Dear Clara,

The minibands of your nonpolar GaN/$\mathrm{Al}_{0.2}\mathrm{Ga}_{0.8}\mathrm{N}$ superlattice can be read from a model with two complex amplitudes, one for each interface in a period. Below I solve this model, put numbers into it, and compare it with the general Kronig--Penney dispersion.

\textbf{The system and its conventions.} A well of width $w$ occupies $0<x<w$, and a barrier of width $b$ occupies $w<x<a$, with period $a=w+b$. The potential is flat in each layer: zero in the well and $V_0$ in the barrier. Energies are measured from the conduction-band edge of the well. The in-plane wave vector is zero, and the masses $m_w$ and $m_b$ do not depend on energy. The envelope function obeys the BenDaniel--Duke equation
\begin{equation}
-\frac{\hbar^2}{2}\frac{d}{dx}\left(\frac{1}{m(x)}\frac{d\psi}{dx}\right)+V(x)\psi=E\psi ,
\label{bdd}
\end{equation}
so $\psi$ and $\psi'/m$ are continuous at each interface. For $0<E<V_0$ I define
\begin{equation}
K=\frac{\sqrt{2m_wE}}{\hbar},\qquad
\kappa=\frac{\sqrt{2m_b(V_0-E)}}{\hbar},\qquad
\xi=\frac{\kappa\, m_w}{K\, m_b}.
\label{defs}
\end{equation}
Bloch's theorem gives $\psi(x+a)=e^{i\theta}\psi(x)$ with $\theta=ka$. I quote $k$ in the reduced zone with $0\le ka\le\pi$; the state at $-k$ has the same energy.

\textbf{Two amplitudes suffice.} Let $A=\psi(0)$ and $B=\psi(w)$. The next interface then carries $\psi(a)=e^{i\theta}A$. If $\sin Kw\neq0$, these end values fix the wave function inside both layers:
\begin{align}
\psi(x)&=\frac{A\sin K(w-x)+B\sin Kx}{\sin Kw}, && 0<x<w,\\
\psi(x)&=\frac{B\sinh\kappa(a-x)+e^{i\theta}A\sinh\kappa(x-w)}{\sinh\kappa b}, && w<x<a .
\end{align}
Continuity of $\psi$ is built in. Continuity of $\psi'/m$, multiplied by $m_w/K$, gives at $x=w$ and at $x=0$
\begin{align}
\frac{B\cos Kw-A}{\sin Kw}&=\xi\,\frac{e^{i\theta}A-B\cosh\kappa b}{\sinh\kappa b},\\
\frac{B-A\cos Kw}{\sin Kw}&=\xi\,\frac{A\cosh\kappa b-e^{-i\theta}B}{\sinh\kappa b}.
\end{align}
In the second line, the slope just left of $x=0$ is $e^{-i\theta}$ times the slope just left of $x=a$. Collecting terms gives a two-site problem,
\begin{equation}
\begin{pmatrix} D & -(s+t\,e^{-i\theta})\\ -(s+t\,e^{i\theta}) & D\end{pmatrix}
\begin{pmatrix}A\\ B\end{pmatrix}=0 ,
\label{twosite}
\end{equation}
with
\begin{equation}
s=\frac{1}{\sin Kw},\qquad t=\frac{\xi}{\sinh\kappa b},\qquad
D=\cot Kw+\xi\coth\kappa b .
\label{bonds}
\end{equation}
The sites are the two interfaces. The bond $s$ runs through the well, and the bond $t$ runs through the barrier.

\textbf{Solution in closed form.} A nonzero solution requires a vanishing determinant:
\begin{equation}
D^2=s^2+t^2+2st\cos\theta .
\label{det}
\end{equation}
From $\cot^2Kw-1/\sin^2Kw=-1$ and $\coth^2\kappa b-1/\sinh^2\kappa b=1$ it follows that
\begin{equation}
D^2-s^2-t^2=\xi^2-1+2\xi\cot Kw\coth\kappa b .
\end{equation}
Division by $2st=2\xi/(\sin Kw\sinh\kappa b)$ gives
\begin{equation}
\cos ka=\cos Kw\cosh\kappa b+\frac12\left(\xi-\frac1\xi\right)\sin Kw\sinh\kappa b\equiv F(E).
\label{kp}
\end{equation}
The entries of (\ref{twosite}) depend on $E$. Hence $k$ is explicit once $E$ is chosen, whereas $E$ at a prescribed $k$ is the root of an equation. Energies with $|F|\le1$ have real $k$ and belong to minibands; energies with $|F|>1$ lie in gaps.

If $D\neq0$, the amplitudes follow from $B/A=(s+t\,e^{i\theta})/D$. By (\ref{det}) this ratio has modulus one for real $k$, so $|\psi|^2$ is the same at both interfaces.

\textbf{Band edges.} At $\theta=0$ and $\theta=\pi$ the determinant factorises. Half-angle formulas then give
\begin{align}
F-1&=\frac{1}{2st}\left(\xi\tanh\frac{\kappa b}{2}-\tan\frac{Kw}{2}\right)\left(\cot\frac{Kw}{2}+\xi\coth\frac{\kappa b}{2}\right),\\
F+1&=\frac{1}{2st}\left(\xi\coth\frac{\kappa b}{2}-\tan\frac{Kw}{2}\right)\left(\cot\frac{Kw}{2}+\xi\tanh\frac{\kappa b}{2}\right).
\end{align}
For $0<Kw<\pi$ the prefactor and the last bracket in each line are positive. The condition $|F|\le1$ therefore becomes
\begin{equation}
\xi\tanh\frac{\kappa b}{2}\;\le\;\tan\frac{Kw}{2}\;\le\;\xi\coth\frac{\kappa b}{2}.
\label{window}
\end{equation}
Equality on the left is the edge $k=0$, where $A=B$ and $\psi$ is even about the centres of both layers. Equality on the right is the edge $k=\pi/a$, where $\psi$ is even about the centre of the well and odd about the centre of the barrier.

Multiply (\ref{window}) by $K/m_w$. The middle term then rises with $E$, while both outer terms fall, because $y\tanh y$ and $y\coth y$ increase for $y>0$. Each edge equation thus has at most one root in this range. The window has width
\begin{equation}
\xi\left(\coth\frac{\kappa b}{2}-\tanh\frac{\kappa b}{2}\right)=\frac{2\xi}{\sinh\kappa b}=2t ,
\end{equation}
which is twice the barrier bond. For $b\to\infty$ the window closes, and what remains is $\tan(Kw/2)=\xi$, the condition for an even state of an isolated well.

\textbf{Numbers.} I take layers of $w=3.0$ nm and $b=2.0$ nm. The other parameters are assumed values of a model superlattice: $m_w=0.20\,m_e$, $m_b=0.22\,m_e$ and $V_0=0.30$ eV, where $m_e$ is the free-electron mass. The results belong to this model.

Choose $E=85$ meV. Then
\begin{equation}
K=0.668\ \mathrm{nm}^{-1},\qquad \kappa=1.11\ \mathrm{nm}^{-1},\qquad \xi=1.52,
\end{equation}
and the entries of the two-site model are
\begin{equation}
s=1.10,\qquad t=0.330,\qquad D=1.09.
\end{equation}
The well bond is the stronger one. Equation (\ref{det}) gives $\cos ka=-0.187$, hence $ka=1.76$ and $k=0.352$ nm$^{-1}$.

The roots of the two edge equations are
\begin{equation}
E(0)=74.1\ \mathrm{meV},\qquad E(\pi/a)=94.4\ \mathrm{meV},
\end{equation}
so the lowest miniband is $20.2$ meV wide.

The plot below shows $F(E)$ from (\ref{kp}) for energies below the barrier, with $w=3.0$ nm, $b=2.0$ nm and the same masses and barrier height. The curve falls steeply from $1$ to $-1$ between the two marked edges, which is why the lowest miniband is narrow. After a wide gap it rises through $-1$ again, so a second miniband begins below $V_0$.

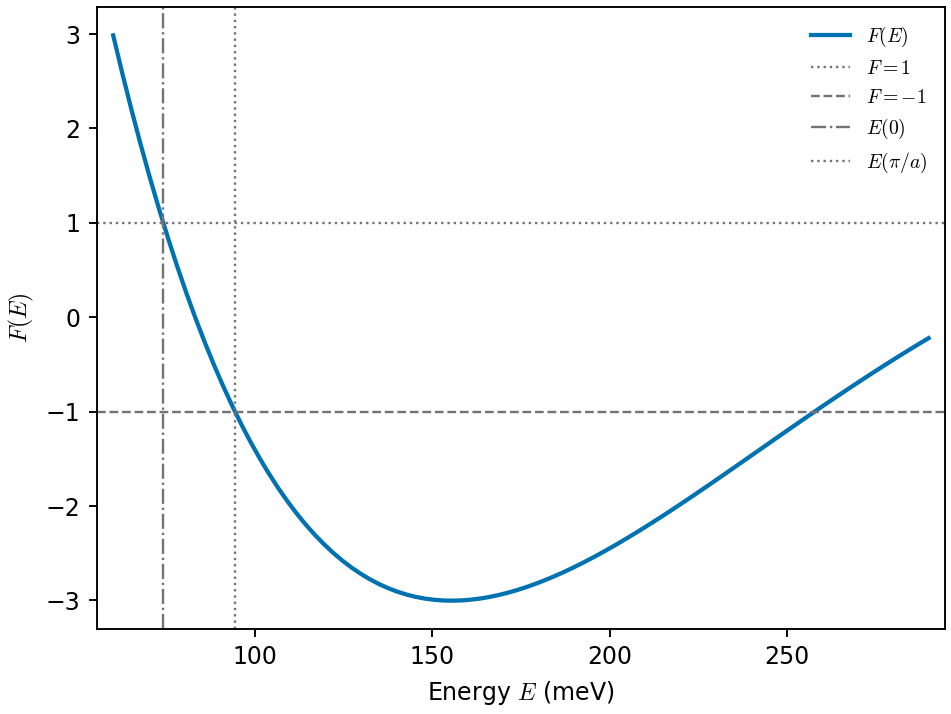

For choosing a layer thickness, (\ref{window}) can be inverted without a root search. At fixed $E$ and $b$, with $Kw<\pi$, the energy lies in the lowest miniband if
\begin{equation}
\frac2K\arctan\left(\xi\tanh\frac{\kappa b}{2}\right)\le w\le
\frac2K\arctan\left(\xi\coth\frac{\kappa b}{2}\right).
\label{design}
\end{equation}
At $85$ meV this means well widths from $2.65$ nm to $3.24$ nm, a range that contains the chosen $3.0$ nm.

\textbf{Comparison with the general statement.} The two-site derivation divides by $\sin Kw$. A transfer matrix avoids this division and covers each $E$ between $0$ and $V_0$. Use the vector $(\psi,\varphi)$ with $\varphi=m_w\psi'/(Km)$, which is continuous at the interfaces. Crossing the well and then the barrier multiplies it by
\begin{equation}
T=\begin{pmatrix}\cosh\kappa b & \xi^{-1}\sinh\kappa b\\ \xi\sinh\kappa b & \cosh\kappa b\end{pmatrix}
\begin{pmatrix}\cos Kw & \sin Kw\\ -\sin Kw & \cos Kw\end{pmatrix}.
\label{transfer}
\end{equation}
Both factors have determinant one, so the eigenvalues of $T$ are $\lambda$ and $1/\lambda$. Bloch's theorem sets $\lambda=e^{ika}$, and therefore $2\cos ka=\mathrm{tr}\,T=2F$. This is (\ref{kp}) again, now also at $\sin Kw=0$. At $85$ meV, half the trace is $-0.187$, in agreement with the two-site value.

A closed ring of $N$ periods requires $e^{iNka}=1$, or $ka=2\pi n/N$ with integer $n$. Each allowed phase leads back to the same two-amplitude problem. The ring with $N=2$ already contains the phases $0$ and $\pi$, and thus both edges of the lowest miniband.

\textbf{The role of the masses.} For $m_w=m_b$ one has $\xi=\kappa/K$, and the coefficient in (\ref{kp}) becomes
\begin{equation}
\frac12\left(\xi-\frac1\xi\right)=\frac{\kappa^2-K^2}{2K\kappa}.
\label{equal}
\end{equation}
With unequal masses, using (\ref{equal}) while keeping $K$ and $\kappa$ from (\ref{defs}) amounts to matching $\psi'$ instead of $\psi'/m$. For $m_b>m_w$ this replaces $\xi$ by the larger value $\kappa/K$, which raises $F$ wherever $\sin Kw>0$, because $\xi-1/\xi$ increases with $\xi$. At $85$ meV, $\cos ka$ would change from $-0.187$ to $0.254$. The sign is reversed, and $k$ would come out as $0.263$ nm$^{-1}$ instead of $0.352$ nm$^{-1}$. The ratio $m_w/m_b$ in $\xi$ is therefore needed in addition to the two masses inside $K$ and $\kappa$.

\textbf{Energies at and above the barrier.} For $E>V_0$ set $\kappa=iQ$, with
\begin{equation}
Q=\frac{\sqrt{2m_b(E-V_0)}}{\hbar},\qquad \eta=\frac{Q\,m_w}{K\,m_b}.
\end{equation}
Then $\xi=i\eta$, $\cosh\kappa b=\cos Qb$ and $\sinh\kappa b=i\sin Qb$, so
\begin{equation}
\cos ka=\cos Kw\cos Qb-\frac12\left(\eta+\frac1\eta\right)\sin Kw\sin Qb .
\label{above}
\end{equation}
The choice $\kappa=-iQ$ gives the same result, since $F$ is even in $\kappa$. At $E=V_0$ both forms have the limit
\begin{equation}
\cos ka=\cos Kw-\frac{m_bKb}{2m_w}\sin Kw .
\end{equation}
At $E=350$ meV in the same model, (\ref{above}) gives $\cos ka=0.814$ and $k=0.124$ nm$^{-1}$. This energy lies above the barrier and inside a miniband.

With best regards,

Martin